BOSON REPRESENTATIONS OF A SPIN AND THE RESPONSE OF AN S = 1 SITE

Statement

Spins are in units of ħ, and S is at least 1/2. With one boson a, n = a†a and Sᶻ = S − n, the other components are

Holstein–Primakoff (HP): S⁺ = √(2S − n) a, S⁻ = a† √(2S − n)
Dyson–Maleev (DM): S⁺ = √(2S) (1 − n/2S) a, S⁻ = √(2S) a†

With two bosons u and d,

Schwinger: S⁺ = u†d, S⁻ = d†u, Sᶻ = (u†u − d†d)/2, u†u + d†d = 2S

On the physical states n = 0, …, 2S all three obey [S⁺, S⁻] = 2Sᶻ and [Sᶻ, S^±] = ±S^±, and they give the same energy levels. HP and Schwinger have equal matrix elements. The physical block of DM follows from HP by a similarity transformation, which is non-unitary for S ≥ 1. In DM form, the Heisenberg exchange S₁·S₂ ends at fourth order in the bosons.

Question

A model S = 1 site, standing for Ni²⁺, has the Hamiltonian

H = −K(Sᶻ)² − bSᶻ, K > 0, b = gμ_B B > 0,

where the field direction is chosen to give this Zeeman sign. Let Δ be the energy from the ground level to the one-boson level. How does Δ respond when one condition is changed?

Answer

1. Stronger field: Δ rises by δb.
2. Stronger axial anisotropy: Δ rises by δK.
3. Added rhombic term E[(Sˣ)² − (Sʸ)²]: Δ rises by √(b² + E²) − b, for either sign of E.
4. Added identical neighbour with bond −J S₁·S₂, J > 0: the in-phase one-boson energy stays at Δ, and the antiphase one rises by twice J.
5. Another representation: no change.

Reasoning

1. One boson lowers Sᶻ by 1, so it costs one extra unit of b.

2. The anisotropy energy is −K for Sᶻ = 1 and zero for Sᶻ = 0. The cost is K. Dropping n² from −K(1 − n)² would give twice K, but n² = 1 in the one-boson state.

3. The rhombic term equals (E/2)[(S⁺)² + (S⁻)²] and changes n by 2. It couples n = 0 to n = 2 and leaves n = 1 alone. The ground level is pushed down, so Δ rises. The coupling is E and the separation 2b, which gives E²/(2b) to second order.

4. An in-phase boson turns both spins together and leaves S₁·S₂ unchanged. An antiphase boson costs exchange energy.

5. A similarity transformation preserves eigenvalues.

Calculation

For n = 0, 1, 2 the unperturbed levels are −K − b, 0 and −K + b. Hence Δ = K + b. With assumed K = 0.5 meV and g = 2.2, and with B = 2 T, this gives b = 0.255 meV and Δ = 0.755 meV.

1. Raising B to 3 T changes Δ by +0.127 meV.

2. Raising K to an assumed 0.6 meV changes Δ by +0.100 meV.

3. In the HP basis n = 0, 2 the Hamiltonian has diagonal elements −K ∓ b and both off-diagonal elements E. Its levels are −K ∓ √(b² + E²), so Δ = K + √(b² + E²). An assumed E = 0.1 meV changes Δ by +0.0189 meV; the second-order estimate is 0.0196 meV. In DM the off-diagonal elements are E/√2 and E√2. Their product is again E², so the levels agree.

The rise in Δ caused by the rhombic term shrinks as the field grows, whereas the rise caused by stronger axial anisotropy is the same at every field. The plot shows Δ against B at g = 2.2 for the original site with K = 0.5 meV and E = 0, for K raised to 0.6 meV, and for E = 0.1 meV added at the original K.

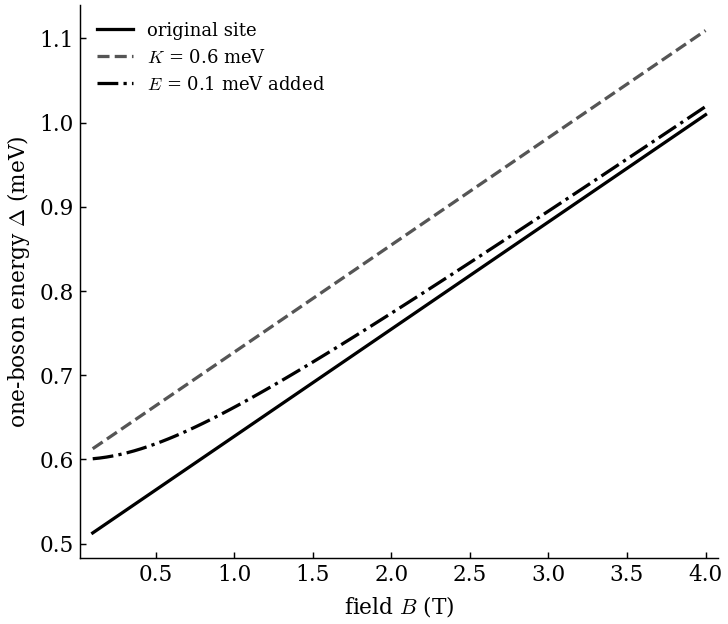

4. Relative to the fully polarised ground state, each state with one boson on one site has energy K + b + J, and the two are coupled by −J. The energies are K + b in phase and K + b plus twice J in antiphase. For an assumed J = 0.2 meV the changes are zero and +0.400 meV.

Proof of the representations

In HP and DM alike, the state |n⟩ gives

S⁺S⁻ = (n + 1)(2S − n), S⁻S⁺ = n(2S − n + 1).

The difference is 2(S − n) = 2Sᶻ. The other commutators follow because S^± changes n by ∓1.

The Schwinger state with 2S − n bosons u and n bosons d corresponds to |n⟩. There u†d has the element √[n(2S − n + 1)] to |n − 1⟩, as in HP.

In DM, S⁺ annihilates |2S + 1⟩, so no spin operator leads from n > 2S back to the physical states. The physical block of a product is therefore the product of the physical blocks. Define T|n⟩ = tₙ|n⟩ with t₀ = 1 and

tₙ/tₙ₋₁ = √[2S/(2S − n + 1)], 1 ≤ n ≤ 2S.

This ratio multiplies the HP element of S⁻ from n − 1 to n, and its inverse multiplies that of S⁺ from n to n − 1. The results are the DM elements, so S_DM = T S_HP T⁻¹ on the physical block. For S = 1, T = diag(1, 1, √2).

For two sites, multiplying out the DM forms gives

S₁·S₂ = S² − S(n₁ + n₂) + n₁n₂ + S(a₁†a₂ + a₂†a₁) − ½(a₂†a₁†a₁a₁ + a₁†a₂†a₂a₂),

which has no term beyond fourth order.